## Appendix: Axial mass of a confined ellipsoidal valley in a two-site wire

### Statement and conventions

Near the minimum of one ellipsoidal valley the bulk band is

$$E(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k\cdot W\cdot\mathbf k ,\qquad M=W^{-1},$$

where $\mathbf k$ is measured from the valley minimum, $W$ is the positive definite inverse-mass tensor and $M$ is the mass tensor. The principal masses $m_i$ belong to orthonormal axes $\mathbf e_i$. The wire axis is the unit vector $\mathbf t$, and $t_i=\mathbf t\cdot\mathbf e_i$.

The premises are a single parabolic valley without coupling to other valleys or bands, and a scalar potential that confines both transverse directions and does not depend on the axial coordinate. Then every subband has the axial mass

$$m_{\rm wire}=\mathbf t\cdot M\cdot\mathbf t=\sum_i t_i^2\,m_i .\tag{1}$$

This is a diagonal element of $M$. It is in general different from $1/(\mathbf t\cdot W\cdot\mathbf t)$, the axial mass at fixed transverse wave vector. A wire with two sites in its cross-section shows the difference in closed form.

### Geometry of a [110] wire with X valleys

Consider a model cubic semiconductor with three equivalent X valleys, whose long axes point along [100], [010] and [001]. The assumed principal masses are $m_l=$ 1.3 $m_e$ along the long axis and $m_t=$ 0.2 $m_e$ across it. The wire frame is

$$\hat u=\mathbf t=\tfrac{1}{\sqrt2}(1,1,0),\qquad \hat v=\tfrac{1}{\sqrt2}(-1,1,0),\qquad \hat w=(0,0,1).$$

For the [100] valley, $W$ is diagonal in the cubic axes with entries $1/m_l,\,1/m_t,\,1/m_t$. In the wire frame its elements are

$$W_{uu}=W_{vv}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right),\qquad W_{uv}=\frac12\left(\frac1{m_t}-\frac1{m_l}\right),\qquad W_{ww}=\frac1{m_t},$$

with $W_{uw}=W_{vw}=0$. The axial motion is therefore coupled to the motion along $\hat v$ and not to that along $\hat w$.

### A lattice with the prescribed mass tensor

Place one orbital on each site

$$\mathbf r_{n,s,l}=na\,\hat u+s\,(c\,\hat u+b\,\hat v)+l\,d\,\hat w ,$$

with integers $n,s,l$. These are sites of an envelope lattice, not atomic positions. Three kinds of bond connect neighbours: $a\hat u$ with hopping amplitude $-A$, the slanted bond $c\hat u+b\hat v$ with amplitude $-J$, and $d\hat w$ with amplitude $-D$. With the on-site energy $2A+2J+2D$, the bulk band starts at zero:

$$E=2A(1-\cos k_ua)+2J\bigl[1-\cos(k_uc+k_vb)\bigr]+2D(1-\cos k_wd).$$

Its second derivatives at $\mathbf k=0$ must equal $\hbar^2W$. This gives

$$2Jb^2=\hbar^2W_{vv},\qquad 2Jbc=\hbar^2W_{uv},\qquad 2Aa^2+2Jc^2=\hbar^2W_{uu},\qquad 2Dd^2=\hbar^2W_{ww}.$$

The first two conditions fix the slant, $c=b\,W_{uv}/W_{vv}$. Insertion into the third gives

$$2Aa^2=\hbar^2\left(W_{uu}-\frac{W_{uv}^2}{W_{vv}}\right).\tag{2}$$

For the [100] valley these become

$$c=b\,\frac{m_l-m_t}{m_l+m_t},\qquad A=\frac{\hbar^2}{a^2(m_l+m_t)} .$$

The assumed spacings are $a=$ 1 nm, $b=$ 1 nm and $d=$ 1 nm. They give $c=$ 0.733 nm, $A=$ 50.8 meV, $J=$ 110 meV and $D=$ 190 meV.

### The two-site wire

The wire consists of the sites $s=0,1$ and $l=0$, with all $n$ retained. Bonds to sites outside this set are removed. One site along $\hat v$ would leave no slanted bond, so two sites are the smallest number that keeps the coupling between axial and transverse motion.

A confining potential adds $+U$ on $s=0$ and $-U$ on $s=1$. The axial Bloch states of $N$ cells,

$$|k,s\rangle=\frac1{\sqrt N}\sum_n e^{ik(na+sc)}\,|n,s\rangle ,$$

contain the true axial coordinate $na+sc$ in the phase. In this basis the Hamiltonian is

$$H(k)=\bigl[2A(1-\cos ka)+2J+2D\bigr]\mathbb 1+\begin{pmatrix}U&-Je^{ikc}\\-Je^{-ikc}&-U\end{pmatrix}.\tag{3}$$

The last matrix has zero trace and determinant $-(U^2+J^2)$, which does not contain $k$. With $\Delta=\sqrt{U^2+J^2}$ the two subbands are

$$E_\pm(k)=2A(1-\cos ka)+2J+2D\pm\Delta .\tag{4}$$

Both have the curvature $2Aa^2$ at $k=0$, for every value of $U$. By equation (2), their mass is

$$m_{\rm wire}=\frac{\hbar^2}{2Aa^2}=\left(W_{uu}-\frac{W_{uv}^2}{W_{vv}}\right)^{-1}=\frac{m_l+m_t}{2}.\tag{5}$$

Equation (1) gives the same value, since $t_1^2=t_2^2=\tfrac12$ and $t_3=0$. Numerically $m_{\rm wire}=$ 0.750 $m_e$, whereas the mass at fixed transverse wave vector is $1/W_{uu}=$ 0.347 $m_e$.

For an assumed $U=$ 50 meV, diagonalising the matrix (3) gives the following energies, measured from the bulk valley minimum.

| $k$ (nm$^{-1}$) | $E_-$ (eV) | $E_+$ (eV) | $E_-(k)-E_-(0)$ (meV) | $E_+(k)-E_+(0)$ (meV) |
|---|---|---|---|---|
| 0 | 0.4801 | 0.7215 | 0 | 0 |
| 0.2 | 0.4821 | 0.7236 | 2.03 | 2.03 |
| 1 | 0.5268 | 0.7683 | 46.7 | 46.7 |

The last row determines the mass through $m=\hbar^2(1-\cos ka)/\{a^2[E_-(k)-E_-(0)]\}$. The result is 0.750 $m_e$, in agreement with equation (5).

### Why a frozen transverse state gives another mass

Suppose the transverse state is held fixed at its $k=0$ form. The $k$-dependent part of the matrix in (3) has the derivatives

$$H'_\perp(0)=Jc\,\sigma_y,\qquad H''_\perp(0)=Jc^2\,\sigma_x ,$$

where $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. At $k=0$ the transverse matrix is $U\sigma_z-J\sigma_x$. Its lower and upper eigenstates have $\langle\sigma_x\rangle=\pm J/\Delta$, with the plus sign for the lower state. Freezing therefore gives the curvatures

$$2Aa^2\pm\frac{J^2c^2}{\Delta},$$

again with the plus sign for the lower subband. The corresponding masses are 0.490 $m_e$ and 1.59 $m_e$, so the two subbands would appear to have different masses.

The term linear in $k$ removes this difference. Because $\sigma_y$ anticommutes with $U\sigma_z-J\sigma_x$ and $\sigma_y^2=1$, it maps the lower eigenstate onto the upper one with a matrix element of modulus one. Second-order perturbation theory then adds to the two curvatures

$$\mp\frac{2(Jc)^2}{2\Delta}=\mp\frac{J^2c^2}{\Delta},$$

with the minus sign for the lower subband. The sum is $2Aa^2$ in both cases. The response of the transverse state to $k$ is thus part of the axial mass.

The frozen lower subband rises more steeply than the full dispersion, and the frozen upper subband rises less steeply. The curves show the energies of the [100] valley measured from their values at $k=0$, for $U=$ 50 meV and the masses and spacings assumed above; the frozen ones are expectation values of the matrix (3) in its $k=0$ eigenstates. With the full transverse response, both subbands follow the single middle curve.

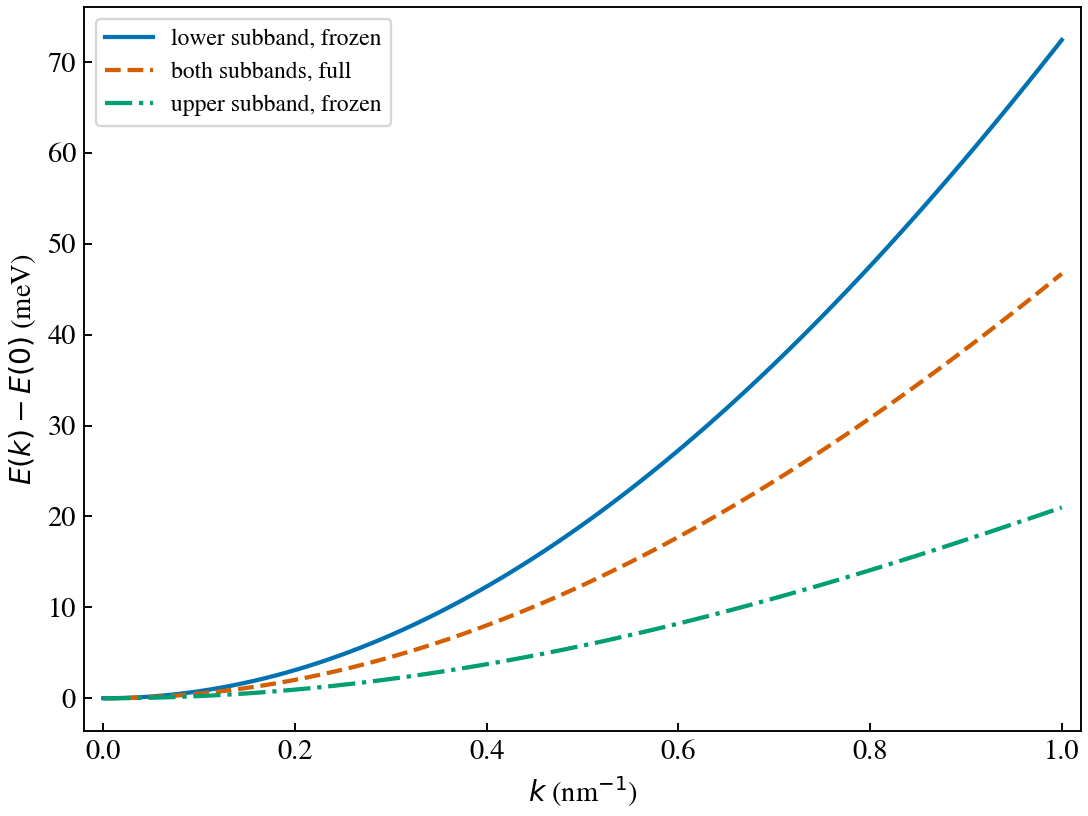

### Comparison with the general statement

For a continuous cross-section, write $\psi=e^{iku}\chi(\mathbf r_\perp)$ with $\mathbf r_\perp=(v,w)$. Let $B$ be the transverse $2\times2$ block of $W$ and $\mathbf g=(W_{uv},W_{uw})$. The Hamiltonian acting on $\chi$ is

$$H_k=\frac{\hbar^2k^2}{2}W_{uu}+\hbar k\,\mathbf g\cdot\mathbf p_\perp+\frac12\,\mathbf p_\perp\cdot B\cdot\mathbf p_\perp+V(\mathbf r_\perp).$$

Since $W$ is positive definite, $B$ is invertible. With $\mathbf q=B^{-1}\mathbf g$, completing the square gives

$$H_k=\frac12(\mathbf p_\perp+\hbar k\mathbf q)\cdot B\cdot(\mathbf p_\perp+\hbar k\mathbf q)+V+\frac{\hbar^2k^2}{2}\left(W_{uu}-\mathbf g\cdot B^{-1}\mathbf g\right).$$

The substitution $\chi=e^{-ik\mathbf q\cdot\mathbf r_\perp}\varphi$ turns $\mathbf p_\perp+\hbar k\mathbf q$ into $\mathbf p_\perp$. It leaves $V$, the norm and a hard-wall condition $\chi=0$ unchanged. The function $\varphi$ therefore obeys an eigenvalue problem without $k$, with energies $\varepsilon_\nu$.

The remaining bracket follows from $WM=\mathbb 1$. Let $\mathbf m=(M_{vu},M_{wu})$. The first column of this identity reads

$$W_{uu}M_{uu}+\mathbf g\cdot\mathbf m=1,\qquad \mathbf g\,M_{uu}+B\mathbf m=0 .$$

Elimination of $\mathbf m$ gives $W_{uu}-\mathbf g\cdot B^{-1}\mathbf g=1/M_{uu}$, and hence

$$E_\nu(k)=\varepsilon_\nu+\frac{\hbar^2k^2}{2M_{uu}},\qquad M_{uu}=\mathbf t\cdot M\cdot\mathbf t .$$

This proves equation (1). Because $\mathbf g\cdot B^{-1}\mathbf g\ge0$, it also shows that $m_{\rm wire}\ge1/W_{uu}$, with equality when $\mathbf g=0$.

The two-site wire contains each step of this proof:

- **Phase.** For the [100] valley $\mathbf q=(W_{uv}/W_{vv},0)$. At $v=b$ the continuum factor is $e^{-ikbW_{uv}/W_{vv}}=e^{-ikc}$. The substitution $\chi_1=e^{-ikc}\varphi_1$, $\chi_0=\varphi_0$ removes the phases from (3).
- **Mass.** The bracket in equation (2) is $W_{uu}-\mathbf g\cdot B^{-1}\mathbf g$ for this valley.
- **Potential.** $U$ changes $\Delta$ and leaves $A$ unchanged, just as $V$ changes $\varepsilon_\nu$ and leaves $M_{uu}$ unchanged.

The lattice argument extends to any finite number of sites along $\hat v$ and $\hat w$ and to any on-site potential $U_{s,l}$. Each slanted bond carries the phase $e^{ikc}$, and $\chi_{s,l}=e^{-iksc}\varphi_{s,l}$ removes all of them. What remains of $k$ is the common term $2A(1-\cos ka)$.

The lattice and the continuum differ in the form of the dispersion. The continuum subbands are parabolas, while the lattice subbands are cosines with the same curvature at $k=0$.

### The three valleys of the model wire

For the [010] valley $W_{uv}$ and $c$ change sign, while $A$, $J$ and $D$ stay the same. For the [001] valley $W_{uv}=0$, so $c=0$, and the masses along $\hat u,\hat v,\hat w$ are $m_t,m_t,m_l$. With the same spacings and the same $U$, the results are as follows.

| Valley | $c$ (nm) | $1/W_{uu}$ ($m_e$) | $m_{\rm wire}$ ($m_e$) | $E_-(0)$ (eV) |
|---|---|---|---|---|
| [100] | 0.733 | 0.347 | 0.750 | 0.480 |
| [010] | −0.733 | 0.347 | 0.750 | 0.480 |
| [001] | 0 | 0.2 | 0.2 | 0.243 |

In this model cross-section the [001] valley has the lowest subband edge, 237 meV below the other two. The confinement sets this order of the edges. The axial mass of each valley follows from the wire direction and the bulk mass tensor through equation (1).